# Wigner-distribution deconvolution: stepping past the aperture limit in a model of Si[110]

## Problem

A focused electron probe is scanned over a thin crystal, and a diffraction pattern is recorded at each position. The accelerating voltage is $U$ = 100 kV and the aperture semi-angle is $\alpha$ = 6.5 mrad. The crystal is a model of Si[110]: diamond structure, identical spherical atoms, assumed cubic lattice parameter $a$ = 0.54 nm. All results for the crystal belong to this model.

**Premises and conventions**

- Vectors lie in the plane normal to the beam. Spatial frequencies $\mathbf K$ carry no factor $2\pi$. Angles are small, so the scattering angle is $\lambda K$. Brackets $\langle\cdot\rangle$ denote an average over one projected primitive cell.
- The beam is monochromatic and coherent. The scan is continuous and the data are free of noise.
- The probe is $p(\mathbf r)=\int A(\mathbf K)e^{2\pi i\mathbf K\cdot\mathbf r}d^2K$. There are no aberrations: $A=(\pi k_0^2)^{-1/2}$ for $K<k_0=\alpha/\lambda$, and $A=0$ outside.
- The object multiplies the probe by $\psi(\mathbf r)=e^{i\varphi(\mathbf r)}=\sum_{\mathbf g}\Psi_{\mathbf g}e^{2\pi i\mathbf g\cdot\mathbf r}$. The phase $\varphi$ is real, with zero mean and Fourier coefficients $\varphi_{\mathbf g}$.
- Axes: $x\parallel[1\bar10]$, $z\parallel[001]$, with the origin midway between the two columns of a dumbbell, which stand at $z=\pm a/8$.
- Reciprocal lattice: $\mathbf g=m\mathbf b_1+n\mathbf b_2$, with $\mathbf b_1=(\sqrt2,1)/a$ for $1\bar11$ and $\mathbf b_2=(-\sqrt2,1)/a$ for $\bar111$. The third Miller index is $l=m+n$.

**Data**

Let $I(\mathbf K,\mathbf R)$ be the far-field intensity for probe position $\mathbf R$, normalised to $\int I\,d^2K=1$. Its transform over the scan, at a reciprocal lattice vector $\mathbf Q$, is

$$G(\mathbf K,\mathbf Q)=\big\langle I(\mathbf K,\mathbf R)\,e^{-2\pi i\mathbf Q\cdot\mathbf R}\big\rangle_{\mathbf R}.$$

"Disc $\mathbf g$" is the region $|\mathbf K-\mathbf g|<k_0$, and a "lens" is the overlap of two discs. Along a path of orders $\mathbf g_0=0,\mathbf g_1,\dots,\mathbf g_4$, put $\mathbf Q_t=\mathbf g_t-\mathbf g_{t-1}$. The reading $S_t$ is the integral of $G(\mathbf K,\mathbf Q_t)$ over the lens of discs $\mathbf g_t$ and $\mathbf g_{t-1}$. It is dimensionless.

| $t$ | $\mathbf g_t$ | $\mathbf Q_t$ | modulus of $S_t$ | $\arg S_t$ (rad) |
|---|---|---|---|---|
| 1 | $1\bar11$ | $\mathbf b_1$ | 0.006291 | 1.579 |
| 2 | $002$ | $\mathbf b_2$ | 6.288 × 10⁻⁴ | 1.413 |
| 3 | $1\bar13$ | $\mathbf b_1$ | 1.000 × 10⁻⁴ | 2.986 |
| 4 | $004$ | $\mathbf b_2$ | 1.519 × 10⁻⁴ | -1.250 |

At the detector centre, $G(0,0)$ = 0.06825 nm². The readings are synthetic, generated from the phase

$$\varphi=u(\cos\theta_1+\cos\theta_2)-v\cos(2\theta_1+2\theta_2),\qquad \theta_{1,2}=2\pi\,\mathbf b_{1,2}\cdot\mathbf r,$$

with assumed amplitudes $u$ = 0.6 rad and $v$ = 0.3 rad. These two values serve for checking and are not to be used in the reconstruction.

**Tasks**

1. Find which discs overlap.
2. Derive $G$, factorise it, and solve for the products $\Psi_{\mathbf g}\Psi^*_{\mathbf g-\mathbf Q}$.
3. Find the transfer function and its cutoff for a weak phase object.
4. Recover $\Psi_{004}$ from the readings.
5. Estimate $u$ and $v$, and decide whether the dumbbell is resolved.
6. Explain how the path can cross the forbidden order 002.

## Solution

### 1. Geometry

With kinetic energy $E=eU$, the relativistic wavelength is

$$\lambda=\frac{hc}{\sqrt{E(E+2m_ec^2)}}.$$

Hence $\lambda$ = 3.701 pm, $k_0$ = 1.756 nm⁻¹ and $2k_0$ = 3.512 nm⁻¹.

The lattice vectors have $a^2g^2=2(m-n)^2+(m+n)^2$. The smallest nonzero values are 3, 4, 8, 11, 12 and 16. For the orders on the path:

| order | $a^2g^2$ | $g$ (nm⁻¹) | $\lambda g$ (mrad) |
|---|---|---|---|
| $1\bar11$ | 3 | 3.208 | 11.87 |
| $002$ | 4 | 3.704 | 13.71 |
| $1\bar13$ | 11 | 6.142 | 22.73 |
| $004$ | 16 | 7.407 | 27.42 |

Two discs overlap if their centres are less than $2k_0$ apart. Here $k_0<g_{111}<2k_0<g_{002}$, with three consequences:

- Discs overlap if and only if they differ by $\pm\mathbf b_1$ or $\pm\mathbf b_2$. Their indices $l$ then differ by 1.
- No point lies in three discs, because three integers cannot differ pairwise by 1.
- The point $\mathbf K=0$ lies in the central disc alone.

### 2. Factorisation and deconvolution

**Transform over the scan.** The far-field amplitude is the transform of the exit wave:

$$M(\mathbf K,\mathbf R)=\int p(\mathbf r-\mathbf R)\,\psi(\mathbf r)\,e^{-2\pi i\mathbf K\cdot\mathbf r}d^2r=\sum_{\mathbf g}A(\mathbf K-\mathbf g)\,\Psi_{\mathbf g}\,e^{-2\pi i(\mathbf K-\mathbf g)\cdot\mathbf R}.$$

Its squared modulus is

$$I=\sum_{\mathbf g,\mathbf g'}A(\mathbf K-\mathbf g)A^*(\mathbf K-\mathbf g')\,\Psi_{\mathbf g}\Psi^*_{\mathbf g'}\,e^{2\pi i(\mathbf g-\mathbf g')\cdot\mathbf R}.$$

The average with $e^{-2\pi i\mathbf Q\cdot\mathbf R}$ selects $\mathbf g'=\mathbf g-\mathbf Q$:

$$G(\mathbf K,\mathbf Q)=\sum_{\mathbf g}A(\mathbf K-\mathbf g)A^*(\mathbf K-\mathbf g+\mathbf Q)\;\Psi_{\mathbf g}\Psi^*_{\mathbf g-\mathbf Q}.\tag{1}$$

This is the convolution over $\mathbf K$ of $A(\mathbf K)A^*(\mathbf K+\mathbf Q)$ with the object product $\Psi_{\mathbf K}\Psi^*_{\mathbf K-\mathbf Q}$, which sits on the lattice points. The term $\mathbf g$ fills the lens of discs $\mathbf g$ and $\mathbf g-\mathbf Q$.

**Transform over the detector.** Multiply (1) by $e^{2\pi i\mathbf K\cdot\boldsymbol\rho}$, integrate, and substitute $\mathbf K\to\mathbf K+\mathbf g$ in each term:

$$H(\boldsymbol\rho,\mathbf Q)\equiv\int G\,e^{2\pi i\mathbf K\cdot\boldsymbol\rho}d^2K=\chi_p(\boldsymbol\rho,-\mathbf Q)\,\chi_\psi(\boldsymbol\rho,\mathbf Q),\tag{2}$$

where

$$\chi_p(\boldsymbol\rho,\mathbf Q)=\int A(\mathbf K)A^*(\mathbf K-\mathbf Q)\,e^{2\pi i\mathbf K\cdot\boldsymbol\rho}d^2K,\qquad \chi_\psi(\boldsymbol\rho,\mathbf Q)=\sum_{\mathbf g}\Psi_{\mathbf g}\Psi^*_{\mathbf g-\mathbf Q}\,e^{2\pi i\mathbf g\cdot\boldsymbol\rho}.$$

Inserting the Fourier expansions of $f=p$ or $f=\psi$ shows that both have the form

$$\chi_f(\boldsymbol\rho,\mathbf Q)=\int f(\mathbf r+\boldsymbol\rho)f^*(\mathbf r)\,e^{-2\pi i\mathbf Q\cdot\mathbf r}d^2r,$$

with the integral over $\mathbf r$ read as a cell average for $\psi$. Define the Wigner function

$$W_f(\mathbf r,\mathbf K)=\int f(\mathbf r+\tfrac12\boldsymbol\rho)f^*(\mathbf r-\tfrac12\boldsymbol\rho)\,e^{-2\pi i\mathbf K\cdot\boldsymbol\rho}d^2\rho.$$

The shift $\mathbf r\to\mathbf r-\boldsymbol\rho/2$ in $\chi_f$ gives

$$\chi_f(\boldsymbol\rho,\mathbf Q)=e^{i\pi\mathbf Q\cdot\boldsymbol\rho}\iint W_f(\mathbf r,\mathbf K)\,e^{2\pi i(\mathbf K\cdot\boldsymbol\rho-\mathbf Q\cdot\mathbf r)}d^2r\,d^2K.$$

The two factors in (2) are thus the Wigner functions of probe and object in Fourier-transformed form, called ambiguity functions. Division by $\chi_p$ is the Wigner-distribution deconvolution.

**Division.** For $Q\ge2k_0$ the lens is empty and $\chi_p$ vanishes identically. For $Q<2k_0$, $\chi_p$ is the transform of a nonzero function of bounded support. It is then analytic in $\boldsymbol\rho$, its zeros have zero area, and $H/\chi_p$ extends across them by continuity. The Fourier coefficients of the quotient are

$$\Psi_{\mathbf g}\Psi^*_{\mathbf g-\mathbf Q}=\left\langle\frac{H(\boldsymbol\rho,\mathbf Q)}{\chi_p(\boldsymbol\rho,-\mathbf Q)}\,e^{-2\pi i\mathbf g\cdot\boldsymbol\rho}\right\rangle_{\boldsymbol\rho},\qquad Q<2k_0.\tag{3}$$

The aperture restricts the difference $\mathbf Q$ between two orders. It does not restrict $\mathbf g$.

**Separate lenses.** Two lenses of the same $\mathbf Q\neq0$ could meet only at a point common to at least three discs, which part 1 excludes. Integrating over one lens therefore keeps one term of (1). At $\boldsymbol\rho=0$, (2) then reduces to

$$S_t=\Omega(Q_t)\,\Psi_{\mathbf g_t}\Psi^*_{\mathbf g_{t-1}},\qquad \Omega(Q)\equiv\chi_p(0,-\mathbf Q).\tag{4}$$

Here $\Omega$ is the lens area divided by $\pi k_0^2$. A lens consists of two circular segments, so with $s=Q/2k_0$

$$\Omega=\frac4\pi\int_s^1\sqrt{1-\xi^2}\,d\xi=\frac2\pi\Big(\arccos s-s\sqrt{1-s^2}\Big),\tag{5}$$

and $\Omega=0$ for $s\ge1$. All four steps have $Q_t=g_{111}$, so $s$ = 0.9133 and $\Omega$ = 0.03026.

### 3. Weak phase object

To first order in $\varphi$, $\Psi_0=1$ and $\Psi_{\mathbf g}=i\varphi_{\mathbf g}$ for $\mathbf g\ne0$, with $\varphi_{-\mathbf g}=\varphi^*_{\mathbf g}$. For $\mathbf Q\neq0$ the first-order terms of (1) are $\mathbf g=\mathbf Q$ and $\mathbf g=0$:

$$G(\mathbf K,\mathbf Q)=i\varphi_{\mathbf Q}\big[A(\mathbf K-\mathbf Q)A^*(\mathbf K)-A(\mathbf K)A^*(\mathbf K+\mathbf Q)\big].\tag{6}$$

With $A$ real and uniform, the two terms cancel where discs $0$, $\mathbf Q$ and $-\mathbf Q$ all overlap. Two double-overlap regions remain, in which $G=\pm i\varphi_{\mathbf Q}/\pi k_0^2$. They are in antiphase, and their sum over the detector is zero.

The identity $K^2+Q^2=\tfrac12(|\mathbf K-\mathbf Q|^2+|\mathbf K+\mathbf Q|^2)$ shows that the overlap of discs $\pm\mathbf Q$ lies inside the central disc. The triple overlap therefore has fractional area $\Omega(2Q)$, and the two regions integrate to

$$\pm i\varphi_{\mathbf Q}\,T(Q),\qquad T(Q)=\Omega(Q)-\Omega(2Q).\tag{7}$$

$T$ is positive for $0<Q<2k_0$ and zero beyond. The cutoff is $2\alpha/\lambda$, which corresponds to a period $d_{\min}=\lambda/2\alpha$ = 0.285 nm.

For this crystal the 111 orders alone are transferred. Since $g_{111}>k_0$, there is no triple overlap and $T=\Omega$. With $\varphi_{\mathbf b_1}=u/2$, equation (7) gives the linear estimate

$u_{\rm lin}=2\,\mathrm{Im}\,S_1/\Omega$ = 0.416 rad.

This is below the assumed $u$. The amplitude $v$ is not obtained, because $T(g_{004})=0$.

### 4. Stepping between orders

Equation (4) holds at any strength of $\varphi$. A constant phase factor in $\psi$ leaves $I$ unchanged, so choose $\Psi_0$ real and positive. At $\mathbf K=0$, $\mathbf Q=0$, equation (1) has a single term. With $\pi k_0^2$ = 9.688 nm⁻²,

$\Psi_0=\sqrt{\pi k_0^2\,G(0,0)}$ = 0.8131.

Provided that no coefficient on the path vanishes, (4) gives each order from the one before:

$$|\Psi_{\mathbf g_t}|=\frac{|S_t|}{\Omega\,|\Psi_{\mathbf g_{t-1}}|},\qquad \arg\Psi_{\mathbf g_t}=\arg\Psi_{\mathbf g_{t-1}}+\arg S_t.\tag{8}$$

| order | modulus of $\Psi_{\mathbf g}$ | accumulated phase (rad) | $g/2k_0$ |
|---|---|---|---|
| $000$ | 0.8131 | 0 | 0 |
| $1\bar11$ | 0.2556 | 1.579 | 0.91 |
| $002$ | 0.08128 | 2.992 | 1.05 |
| $1\bar13$ | 0.04067 | 5.978 | 1.75 |
| $004$ | 0.1234 | 4.728 | 2.11 |

The last three orders lie beyond the cutoff of part 3. Over an even number of steps $\Omega$ cancels, and

$$\frac{\Psi_{004}}{\Psi_0}=\frac{S_2\,S_4}{S_1^*\,S_3^*}.\tag{9}$$

This ratio has real part 0.0024 and imaginary part -0.1517.

The recovered period is $a/4$ = 0.135 nm, finer than $d_{\min}$ by a factor of 2.11. The detector must contain the four lenses. A collection semi-angle $\lambda g_{004}+\alpha$ = 33.9 mrad is sufficient.

### 5. The dumbbell

To first order $\Psi_{\mathbf g}/\Psi_0=i\varphi_{\mathbf g}$, with $\varphi_{1\bar11}=u/2$ and $\varphi_{004}=-v/2$. Applied to the recovered coefficients, this gives

- $u_{\rm est}=2\,\mathrm{Im}(\Psi_{1\bar11}/\Psi_0)$ = 0.629 rad, which is 4.8 % above the assumed value;
- $v_{\rm est}=-2\,\mathrm{Im}(\Psi_{004}/\Psi_0)$ = 0.303 rad, which is 1.1 % above the assumed value.

On the dumbbell axis $x=0$, $\theta_1=\theta_2=\theta=2\pi z/a$. There

$$\varphi=2u\cos\theta-v\cos4\theta,\qquad \frac{d\varphi}{d\theta}=-2\sin\theta\,\big(u-8v\cos\theta\cos2\theta\big).$$

For $v=0$, as in the linear image, the dumbbell is a single maximum at $z=0$. For $8v>u$ the centre is a minimum along the axis. It lies between two maxima at $\pm\theta_m$, where $0<\theta_m<\pi/4$ and

$$\cos\theta_m\cos2\theta_m=\frac{u}{8v},\qquad \Delta z=\frac{a\,\theta_m}{\pi}.$$

The estimates give $u/8v$ = 0.259, so **the dumbbell is resolved**. The root is $\theta_m$ = 0.623 rad, and the maxima are $\Delta z$ = 0.107 nm apart, less than $d_{\min}$. The assumed amplitudes give 0.108 nm for the same separation. Both figures describe the maxima of the two-amplitude phase, which lie closer together than the column spacing $a/4$.

The test for a resolved dumbbell is seen in the axial phase $\varphi=2u\cos\theta-v\cos4\theta$, plotted over one period $a$ = 0.54 nm for the assumed amplitudes, for the estimates $u_{\rm est}$ = 0.629 rad and $v_{\rm est}$ = 0.303 rad, and for the linear image with $u_{\rm lin}$ = 0.416 rad and $v=0$. The linear image has a single maximum midway between the columns. The profile obtained by stepping to 004 follows the assumed one closely and shows two maxima 0.107 nm apart, slightly inside the column positions $\pm a/8$.

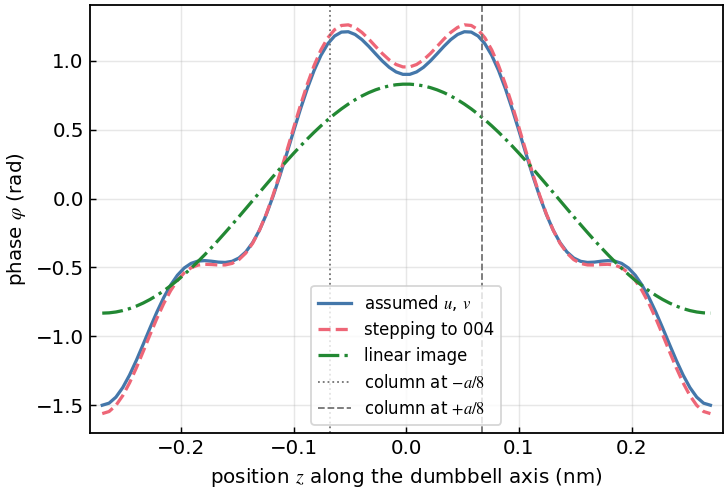

### 6. The forbidden link

Identical spherical atoms at $z=\pm a/8$ give $\varphi_{\mathbf g}\propto\cos(\pi l/4)$, which vanishes for $l=2$. Each step changes $l$ by 1. Every path from 000 to 004 therefore crosses an order with $l=2$, whose coefficient $\Psi_{\mathbf g}$ is zero to first order in $\varphi$.

The next order of $e^{i\varphi}$ supplies the link. For $\mathbf g\neq0$,

$$\Psi_{\mathbf g}=i\varphi_{\mathbf g}-\tfrac12\sum_{\mathbf g'}\varphi_{\mathbf g'}\varphi_{\mathbf g-\mathbf g'}+\dots$$

For $\mathbf g=\mathbf b_1+\mathbf b_2$ the sum contains $\mathbf g'=\mathbf b_1$ and $\mathbf g'=\mathbf b_2$. To leading order,

$$\Psi_{002}=-\frac{u^2}{4},\qquad S_2=i\,\Omega\,\frac{u^3}{8}.$$

The assumed $u$ gives $u^2/4$ = 0.0900, against the recovered modulus 0.0813.

All orders in $\varphi$ follow from the Jacobi–Anger expansion $e^{iu\cos\theta}=\sum_m i^mJ_m(u)e^{im\theta}$, where $J_m$ is a Bessel function. Applying it to the three cosines in $\varphi$ and collecting the terms in $e^{i(m\theta_1+n\theta_2)}$ gives

$$\Psi_{m\mathbf b_1+n\mathbf b_2}=i^{\,m+n}\sum_j(-i)^jJ_j(v)\,J_{m-2j}(u)\,J_{n-2j}(u).\tag{10}$$

The readings were generated from (10), summed over $|j|\le6$, together with (1) and (4). The table of part 4 reproduces (10) up to one common phase factor.

The reading $S_2$ is of third order in the phase and is absent from the linear result (6). With this aperture, the chain to 004 exists because $\psi=e^{i\varphi}$ is nonlinear in $\varphi$, and the deconvolution (3) keeps that nonlinearity.